# How to read a singular factor and its product near the origin

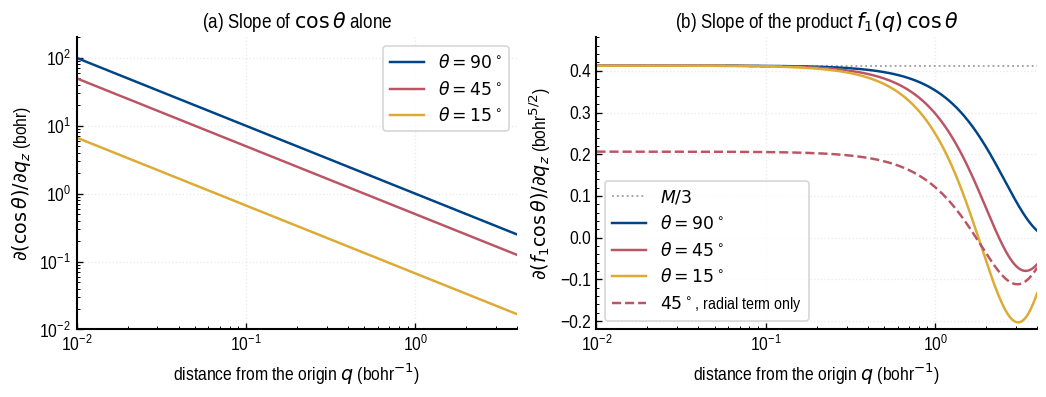

The function here is $f_1(q)\cos\theta$. Up to a constant, it is the overlap of a plane wave of wavevector $\mathbf q$ with a model $p$ projector, a localized function of the kind used in pseudopotentials. The angle $\theta$ is measured from the $z$ axis. Does its slope along $q_z$ exist at $q=0$, where $\theta$ has no meaning?

**1. Read the power law in (a).** Both axes are logarithmic, so a straight line is a power law. Move one decade right and each line falls one decade: the slope of $\cos\theta$ grows as $1/q$ towards the origin. The vertical offsets show that its size depends on direction.

**2. Look for a shared limit in (b).** A logarithmic axis never reaches zero, so follow the curves leftwards. The solid ones merge at about 0.41, the dotted line. The product has a finite slope, the same for all three directions.

**3. Use the dashed curve to find what cancels the $1/q$.** The product rule gives

$$\frac{\partial(f_1\cos\theta)}{\partial q_z}=\underbrace{f_1'\cos^2\theta}_{\text{radial}}+\underbrace{f_1\,\frac{\partial\cos\theta}{\partial q_z}}_{\text{angular}}$$

The gap between the solid and dashed salmon curves is therefore the angular term. Divide it by the salmon line in (a) to get $f_1$:

| $q$ (bohr$^{-1}$) | gap in (b) | line in (a) | $f_1$ (bohr$^{3/2}$) |
|---|---|---|---|
| 0.01 | 0.21 | 50 | 0.004 |
| 0.1 | 0.21 | 5 | 0.04 |

Ten times the distance gives ten times $f_1$. It vanishes in proportion to $q$, exactly fast enough to leave a finite term.

**4. Test the tempting repair.** Code that drops the "singular" angular term near the origin keeps only the dashed curve: half the right answer at 45°, and nothing at 90°, where $\cos^2\theta=0$.

**5. Don't over-read the flatness.** A logarithmic axis stretches small $q$, so any approach to a finite limit looks flat there. The evidence for a well-defined slope is that the different directions agree.